# Why does $Q_4$ of bcc iron collapse between 8 and 14 neighbours, and what else moves it?

I describe an atom in bcc Fe by a density $\rho$ built from its neighbours. I compare two such environments by integrating their squared overlap over all rotations,

$$K(\rho,\rho')=\int_{SO(3)}|\langle\rho|R\rho'\rangle|^2\,dR,$$

and I also compute the bond-order invariants $Q_l$. With the 8 nearest neighbours I get $Q_4$ = 0.509 and $Q_6$ = 0.629. When I add the 6 second neighbours I get $Q_4$ = 0.0364 and $Q_6$ = 0.511. Both shells have cubic symmetry, so why does $Q_4$ collapse while $Q_6$ keeps most of its value? And can I predict the sign and size of the response of the invariants and of $K$ when I

1. switch on the second shell gradually,
2. let the radial basis tell the two shells apart,
3. heat the crystal while my cutoff function stays fixed,
4. put the crystal under tension or shear?

## Answer

The two shells contribute to $l=4$ with opposite signs and to $l=6$ with the same sign. The kernel $K$ is a scalar product of invariants that are quadratic in these contributions, so it inherits their interference.

### The kernel is a scalar product of power spectra

Expand both densities as finite sums over the same basis,

$$\rho(\mathbf r)=\sum_{nlm}c_{nlm}\,g_n(r)\,Y_{lm}(\hat{\mathbf r}).$$

The $Y_{lm}$ are orthonormal on the unit sphere, the $g_n$ are real with $\int_0^\infty g_ng_{n'}r^2dr=\delta_{nn'}$, and $\langle\rho|\rho'\rangle=\int\rho^*\rho'\,d^3r$. Rotations are active, $(R\rho)(\mathbf r)=\rho(R^{-1}\mathbf r)$. With $zyz$ Euler angles I use $dR=\sin\theta\,d\phi\,d\theta\,d\psi$, so the group has volume $8\pi^2$ and the mean over rotations is $K/8\pi^2$.

A rotation leaves $n$ and $l$ unchanged and mixes the $m$ through the unitary Wigner matrix, $c_{nlm}\to\sum_{m'}D^l_{mm'}(R)\,c_{nlm'}$. Orthonormality of the basis then gives

$$\langle\rho|R\rho'\rangle=\sum_{lmm'}D^l_{mm'}(R)\,X^l_{mm'},\qquad X^l_{mm'}=\sum_nc^*_{nlm}c'_{nlm'}.$$

The Wigner matrices obey Schur's orthogonality relation,

$$\int D^l_{mm'}(R)\,D^{j}_{\mu\mu'}(R)^*\,dR=\frac{8\pi^2}{2l+1}\,\delta_{lj}\,\delta_{m\mu}\,\delta_{m'\mu'}.$$

In the integral of the squared overlap it removes all cross terms and leaves $\sum_l\frac{8\pi^2}{2l+1}\sum_{mm'}|X^l_{mm'}|^2$. Writing out $|X|^2$ separates the sums over $m$ and $m'$:

$$\sum_{mm'}|X^l_{mm'}|^2=\sum_{nn'}\Big(\sum_mc^*_{nlm}c_{n'lm}\Big)\Big(\sum_{m'}c'_{nlm'}c'^*_{n'lm'}\Big).$$

The first bracket is the power spectrum of $\rho$, and the second is the complex conjugate of that of $\rho'$. Hence

$$K(\rho,\rho')=\sum_{nn'l}\frac{8\pi^2}{2l+1}\,p_{nn'l}\,p'^*_{nn'l},\qquad p_{nn'l}=\sum_mc^*_{nlm}c_{n'lm}.\tag{1}$$

Each $p_{nn'l}$ is a rotational invariant because $D^l$ is unitary. To remove the overall scale of the densities, define

$$k=\frac{K(\rho,\rho')}{\sqrt{K(\rho,\rho)\,K(\rho',\rho')}}.$$

Since $K$ is non-negative and (1) is a scalar product, the Cauchy–Schwarz inequality gives $0\le k\le1$.

### One radial function gives the $Q_l$

Let neighbour $i$ have the unit direction $\mathbf u_i$ and a weight $w_i\ge0$, with $W=\sum_iw_i$. Give all neighbours the same normalised radial function, and represent each direction by an angular delta function truncated at $l=6$. All values of $k$ below refer to this truncation. The index $n$ drops out and $c_{lm}=\sum_iw_iY^*_{lm}(\mathbf u_i)$. The addition theorem turns the definition of the bond-order invariants into a sum of Legendre polynomials over pairs:

$$Q_l^2\equiv\frac{4\pi}{2l+1}\sum_m\Big|\frac{c_{lm}}{W}\Big|^2=\frac1{W^2}\sum_{ij}w_iw_j\,P_l(\mathbf u_i\cdot\mathbf u_j).\tag{2}$$

Thus $p_l=(2l+1)W^2Q_l^2/4\pi$, and (1) becomes

$$K=\tfrac12\,W^2W'^2\sum_l(2l+1)\,Q_l^2\,Q_l'^2.\tag{3}$$

So $k$ is the cosine of the angle between two vectors $\mathbf v$ and $\mathbf v'$ with components $v_l=\sqrt{2l+1}\,Q_l^2$, where $v_0=1$.

### The two shells of bcc

With lattice constant $a$, the first shell has 8 atoms along $\langle111\rangle$ at $r_1=\sqrt3\,a/2$. The second has 6 atoms along $\langle100\rangle$ at $r_2=a$. Each shell contains $-\mathbf u$ together with $\mathbf u$, so all odd $l$ vanish.

For each shell and each $l$, form the vector whose $2l+1$ components are the shell means of $\sqrt{4\pi/(2l+1)}\,Y^*_{lm}$. By the addition theorem, the scalar product of two such vectors is the mean of $P_l$ over the pairs of directions. Seen from one body diagonal, the first shell has the cosines $\pm1$ once each and $\pm1/3$ three times each. Seen from one cube axis, the second shell has the cosines $\pm1$ once each and $0$ four times. Between the shells every cosine is $\pm1/\sqrt3$. For even $l$ the scalar products are therefore:

| $l$ | first with first: $[1+3P_l(1/3)]/4$ | second with second: $[1+2P_l(0)]/3$ | first with second: $P_l(1/\sqrt3)$ |
|---|---|---|---|
| 0 | $1$ | $1$ | $1$ |
| 2 | $0$ | $0$ | $0$ |
| 4 | $7/27$ | $7/12$ | $-7/18$ |
| 6 | $32/81$ | $1/8$ | $2/9$ |

In each row the square of the last entry equals the product of the other two. This is the case of equality in the Cauchy–Schwarz inequality, so the two shell vectors are collinear. Write them as $a_l\mathbf e_l$ for the first shell and $b_l\mathbf e_l$ for the second, with a common unit vector $\mathbf e_l$. Then $a_0=b_0=1$, $a_2=b_2=0$, and

$$b_4=\sqrt{7/12},\quad a_4=-\tfrac23\,b_4,\qquad b_6=\sqrt{1/8},\quad a_6=\tfrac{16}9\,b_6.$$

With weight 1 on the first shell and weight $w$ on the second,

$$Q_l(w)=\frac{|8a_l+6w\,b_l|}{8+6w}.\tag{4}$$

Your two neighbour lists are $w=0$ and $w=1$.

### Change 1: switching on the second shell

**Reasoning.** Equation (4) is the modulus of a weighted mean of $a_l$ and $b_l$. For $l=6$ both are positive and $b_6<a_6$, so $Q_6$ falls with $w$ but stays above $b_6$. For $l=4$, in units of $b_4$, the first shell contributes $-16/3$ and the second $+6w$. So $Q_4$ falls to zero at $w=8/9$ and then grows again, and $w=1$ lies just beyond the zero.

For the kernel, take the 8-neighbour environment as the reference $\mathbf v$. At $w=8/9$ the other vector has no $l=4$ component. Its cosine with $\mathbf v$ is then at most $\sqrt{1-v_4^2/|\mathbf v|^2}$, which is 0.913. Reaching this bound would require an unchanged ratio $v_6/v_0$. Because $Q_6$ falls, $k$ must lie below the bound.

**Calculation.** Inserting the amplitudes into (4) gives

$$Q_4=\sqrt{\frac7{12}}\;\frac{|9w-8|}{12+9w},\qquad Q_6=\sqrt{\frac18}\;\frac{64+27w}{36+27w}.\tag{5}$$

| $w$ | $Q_4$ | $Q_6$ | $k$ against 8 neighbours |
|---|---|---|---|
| 0 | 0.509 | 0.629 | 1 |
| 1/2 | 0.162 | 0.554 | 0.926 |
| 8/9 | 0 | 0.519 | 0.897 |
| 1 | 0.0364 | 0.511 | 0.895 |

The full second shell divides $Q_4$ by 14 and multiplies $Q_6$ by $13/16$, which reproduces your numbers. At $w=8/9$ the kernel has dropped by 0.103, of which the bound accounts for 0.087.

The plot below shows $Q_4$ and $Q_6$ from (5), together with $k$ against 8 neighbours, as functions of $w$ with one radial function and weight 1 on the first shell. $Q_4$ falls to zero at $w=8/9$ and grows again, so your 14-neighbour list at $w=1$ lies just beyond the cancellation. $Q_6$ declines slowly throughout, and $k$ levels off near 0.90 around the zero of $Q_4$.

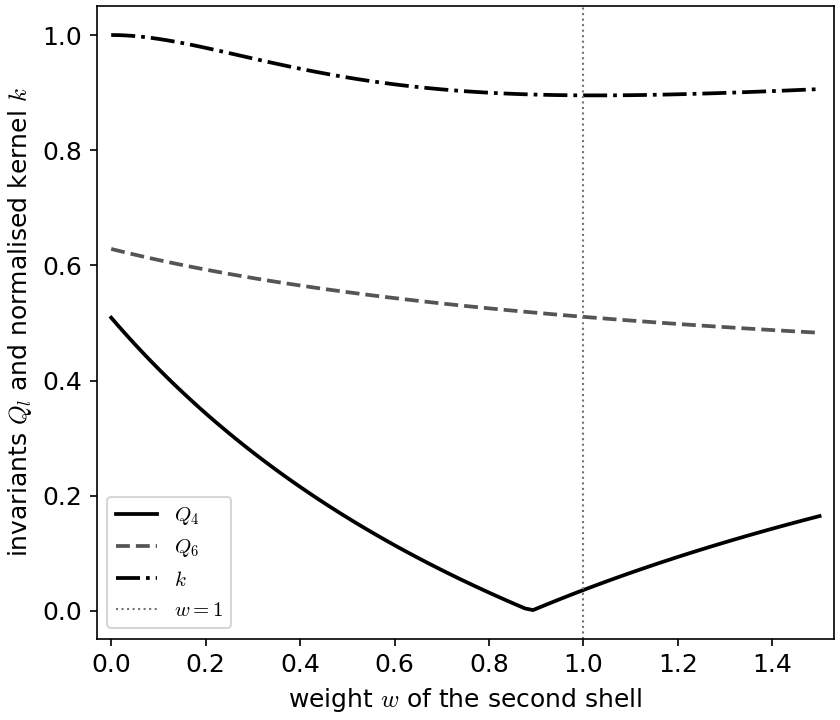

### Change 2: resolving the two radii

Keep $w=1$, but give shell $s$ its own normalised radial function: $f_s(r)=1/(r\sqrt\Delta)$ for $|r-r_s|<\Delta/2$ and zero elsewhere, with $\Delta<2r_1$. The overlap of the two functions is

$$t=\int f_1f_2\,r^2dr=\max\Big(0,\;1-\frac{r_2-r_1}{\Delta}\Big).$$

Equation (1) requires an orthonormal basis, so take $g_1=f_1$ and $g_2=(f_2-tf_1)/\sqrt{1-t^2}$. Then $f_2=t\,g_1+\sqrt{1-t^2}\,g_2$. With $A_l=8a_l$ and $B_l=6b_l$, the coefficients are $c_{nlm}=\sqrt{(2l+1)/4\pi}\;x_{nl}\,e_{lm}$, where the two radial components are

$$\mathbf x_l=(A_l,\;0)\ \text{ for 8 neighbours},\qquad \mathbf x_l=\big(A_l+tB_l,\;\sqrt{1-t^2}\,B_l\big)\ \text{ for 14}.$$

The power spectrum is $p_{nn'l}=(2l+1)\,x_{nl}x_{n'l}/4\pi$, and (1) gives

$$K=\tfrac12\sum_l(2l+1)\,(\mathbf x_l\cdot\mathbf x'_l)^2.\tag{6}$$

Setting $t=1$ recovers the single radial function. The role of $p_l$ passes to the total power at angular momentum $l$, which for 14 neighbours is

$$\Pi_l(t)=\sum_np_{nnl}=\frac{2l+1}{4\pi}\,\big(A_l^2+B_l^2+2tA_lB_l\big).$$

**Reasoning.** The interference term is proportional to $t$. It is destructive for $l=4$ and constructive for $l=6$, so narrowing the radial functions raises $\Pi_4$ and lowers $\Pi_6$.

At $t=0$ the second shell adds nothing to the overlap with the 8-neighbour density, whatever the orientation, but it still adds to the normalisation. By (6), $k^2$ is then a mean of the squares of $A_l^2/(A_l^2+B_l^2)$ with weights $(2l+1)(A_l^2+B_l^2)^2$. These fractions are 0.640, 0.441 and 0.849 for $l=0,4,6$, and $k$ lies between the smallest and the largest. Even the largest is below the value 0.895 found with one radial function, so separating the shells must lower $k$.

**Calculation.** The power changes by the factor

$$\frac{\Pi_l(t)}{\Pi_l(1)}=1+\lambda_l\,(1-t),\qquad\lambda_l=-\frac{2A_lB_l}{(A_l+B_l)^2},$$

with $\lambda_4$ = 144 and $\lambda_6$ = −0.417. The near cancellation of $A_4+B_4$ in the denominator makes $\lambda_4$ large. The kernel between 8 and 14 neighbours is

$$k=\frac{\sum_l(2l+1)A_l^2(A_l+tB_l)^2}{\sqrt{\sum_l(2l+1)A_l^4\;\sum_l(2l+1)(A_l^2+B_l^2+2tA_lB_l)^2}}.$$

For four assumed widths the model gives:

| $\Delta/a$ | $t$ | $\Pi_4(t)/\Pi_4(1)$ | $\Pi_6(t)/\Pi_6(1)$ | $k$ |
|---|---|---|---|---|
| 1 | 0.866 | 20.3 | 0.944 | 0.863 |
| 0.5 | 0.732 | 39.6 | 0.888 | 0.831 |
| 0.25 | 0.464 | 78.2 | 0.776 | 0.768 |
| 0.1 | 0 | 145 | 0.583 | 0.659 |

Going from 8 to 14 neighbours changes the $l=4$ power in proportion to $B_4^2+2tA_4B_4$. This changes sign at $t=9/16$, that is at $\Delta/a$ = 0.306. With narrower radial functions the second shell raises the $l=4$ power, by a factor of 2.27 at $t=0$. The collapse you found thus depends on the two shells sharing a radial function.

### Change 3: heating at fixed cutoff

Return to one radial function, and place the neighbours on their mean lattice sites. Heating is then a uniform dilation, $a=a_0(1+\alpha\,\Delta T)$. I take $\alpha$ = 11.8 ppm/K, the compiled value for Fe at 293 K (Kaye and Laby), and hold it constant over a rise of $\Delta T$ = 100 K.

Let the weights come from a window that is fixed in space. It equals 1 below $r_a$, zero above $r_c$, and in between

$$h(r)=\cos^2\chi(r),\qquad\chi(r)=\frac\pi2\,\frac{r-r_a}{r_c-r_a}.$$

I assume $r_a/a_0$ = 0.9 and compare two assumed cutoffs, $r_c/a_0$ = 1.2 and 1.4. At both temperatures the first shell lies below $r_a$, and the third shell, at $\sqrt2\,a$, lies beyond $r_c$. Equation (5) therefore applies with $w=h(a)$.

**Reasoning.** A dilation turns no bond, so the whole response passes through $w$. The second shell moves outward on the falling part of the window, so $w$ decreases and $Q_6$ rises. The sign for $Q_4$ depends on which side of $8/9$ the weight starts. The narrow window has $w$ = 0.750, so $w$ moves away from the zero and $Q_4$ rises. The wide window has $w$ = 0.905, so $w$ moves towards the zero and $Q_4$ falls. The factor $|9w-8|$ in (5) contributes a relative change $\delta w/(w-8/9)$, which amplifies a small $\delta w$ when $w$ is close to $8/9$.

**Calculation.** To first order in $\alpha\,\Delta T$,

$$\delta w=-\frac{\pi a_0\sin2\chi(a_0)}{2(r_c-r_a)}\;\alpha\,\Delta T,$$

and the logarithmic derivatives of (5), for $w\ne8/9$, give

$$\frac{\delta Q_4}{Q_4}=\frac{60\,\delta w}{(9w-8)(4+3w)},\qquad\frac{\delta Q_6}{Q_6}=-\frac{84\,\delta w}{(64+27w)(4+3w)}.$$

The rows marked "direct" evaluate (5) at the two lattice constants.

| | narrow window | wide window |
|---|---|---|
| $\delta w$, first order | −0.00535 | −0.00218 |
| $\delta Q_4/Q_4$, first order | +4.11 % | −13.9 % |
| $\delta Q_4/Q_4$, direct | +4.13 % | −13.9 % |
| $\delta Q_6/Q_6$, first order | +0.0854 % | +0.0308 % |
| $\delta Q_6/Q_6$, direct | +0.0859 % | +0.0310 % |
| $1-k$, hot against cold | 4.7 × 10⁻⁷ | 4.8 × 10⁻⁸ |

The same expansion of 0.118 % moves $Q_4$ in opposite directions for the two windows, so these responses belong to the assumed window and cannot be read as properties of iron.

The kernel responds to absolute changes in $v_l\propto Q_l^2$, and $Q_4$ is already small. The change in $v_6$ exceeds that in $v_4$ in magnitude by a factor of 2.6 for the narrow window and 27 for the wide one. The wide window has the larger relative change in $Q_4$ and yet the smaller change in $k$.

### Change 4: tension and shear

Keep one radial function and fixed weights, and deform every bond as $\mathbf r\to(1+\varepsilon)\mathbf r$ with a small symmetric strain $\varepsilon$. I use linear cubic elasticity with $C_{11}$ = 232.2 GPa, $C_{12}$ = 135.6 GPa and $C_{44}$ = 117 GPa, compiled values for Fe at 300 K (Sha 2006). The stress is $\tau$ = 100 MPa.

For tension along $[001]$ with free sides, Hooke's law gives

$$\eta\equiv\varepsilon_{zz}-\varepsilon_{xx}=\frac{\tau}{C_{11}-C_{12}},\qquad\varepsilon_{xx}=\varepsilon_{yy}=-\frac{C_{12}\,\eta}{C_{11}+2C_{12}},$$

so $\eta$ = 0.00104. For a shear stress $\tau$ in the $xy$ plane, $\varepsilon_{xy}=\tau/2C_{44}$ = 4.27 × 10⁻⁴.

**Reasoning.** Either load breaks the cubic symmetry and lets $Q_2$ grow from zero. To first order a bond direction changes by

$$\delta\mathbf u=\varepsilon\mathbf u-(\mathbf u\cdot\varepsilon\mathbf u)\,\mathbf u.$$

Under tension the second-shell bonds lie along principal axes and do not turn. They add nothing at $l=2$ but raise $W$ from 8 to 14, so they should reduce $Q_2$ by the factor $4/7$.

Under shear the four second-shell bonds in the $xy$ plane turn through the angle $\varepsilon_{xy}$, while the body diagonals turn through the smaller angle $\sqrt2\,\varepsilon_{xy}/3$. All of them move towards the stretched direction $[110]$ or away from the compressed direction $[1\bar10]$. Here the second shell should increase $Q_2$.

**Calculation.** Let angle brackets denote the weighted mean over bonds. Since $P_2(x)=(3x^2-1)/2$, equation (2) gives

$$Q_2^2=\tfrac32\operatorname{tr}M^2,\qquad M=\langle\mathbf u\mathbf u^T\rangle-\tfrac13\mathbb 1.$$

Each unstrained shell has $\langle\mathbf u\mathbf u^T\rangle=\tfrac13\mathbb 1$, so to first order

$$M=\tfrac23\,\varepsilon-2\,\big\langle(\mathbf u\cdot\varepsilon\mathbf u)\,\mathbf u\mathbf u^T\big\rangle.$$

Under tension, every body diagonal has $\mathbf u\cdot\varepsilon\mathbf u=\tfrac13\operatorname{tr}\varepsilon$. The first shell therefore gives $M=\tfrac29\eta\,\mathrm{diag}(-1,-1,2)$, and the second gives zero. Under shear, $\mathbf u\cdot\varepsilon\mathbf u=2\varepsilon_{xy}u_xu_y$, and $\langle u_x^2u_y^2\rangle$ is $1/9$ for the first shell and zero for the second. Hence $M_{xy}=M_{yx}$ is $\tfrac29\varepsilon_{xy}$ for the first shell and $\tfrac23\varepsilon_{xy}$ for the second, and the other components vanish. Averaging with the weights $8$ and $6w$ gives

$$Q_2^{\rm tension}=\frac{8\,|\eta|}{3(4+3w)},\qquad Q_2^{\rm shear}=\frac{2\sqrt3\,(4+9w)}{9(4+3w)}\,|\varepsilon_{xy}|.$$

Going from 8 to 14 neighbours multiplies the response to tension by $4/7$ and the response to shear by $13/7$. The last column below uses the displaced bonds without expanding in the strain.

| load | neighbours | $Q_2$, first order | $Q_2$, direct |
|---|---|---|---|
| tension | 8 | 6.90 × 10⁻⁴ | 6.90 × 10⁻⁴ |
| tension | 14 | 3.94 × 10⁻⁴ | 3.94 × 10⁻⁴ |
| shear | 8 | 1.64 × 10⁻⁴ | 1.64 × 10⁻⁴ |
| shear | 14 | 3.05 × 10⁻⁴ | 3.05 × 10⁻⁴ |

The kernel responds at a higher order. Each $Q_l^2$ is a smooth function of $\varepsilon$ and is unchanged when $\varepsilon$ is transformed by a symmetry operation of the cube. Its linear term must therefore be a multiple of $\operatorname{tr}\varepsilon$. That multiple is zero, because a dilation turns no bond. So $\mathbf v$ changes at second order, and for the unit vectors of the strained and unstrained environments

$$1-k=\tfrac12\,|\hat{\mathbf v}-\hat{\mathbf v}'|^2$$

is of fourth order in the strain. For the tension above, (2) and (3) give $1-k$ = 1.1 × 10⁻¹² with 8 neighbours and 9.1 × 10⁻¹³ with 14. Doubling the stress doubles $Q_2$ to first order, while it multiplies these two values of $1-k$ by 15.9 and 16.0, against the leading-order prediction $2^4=16$.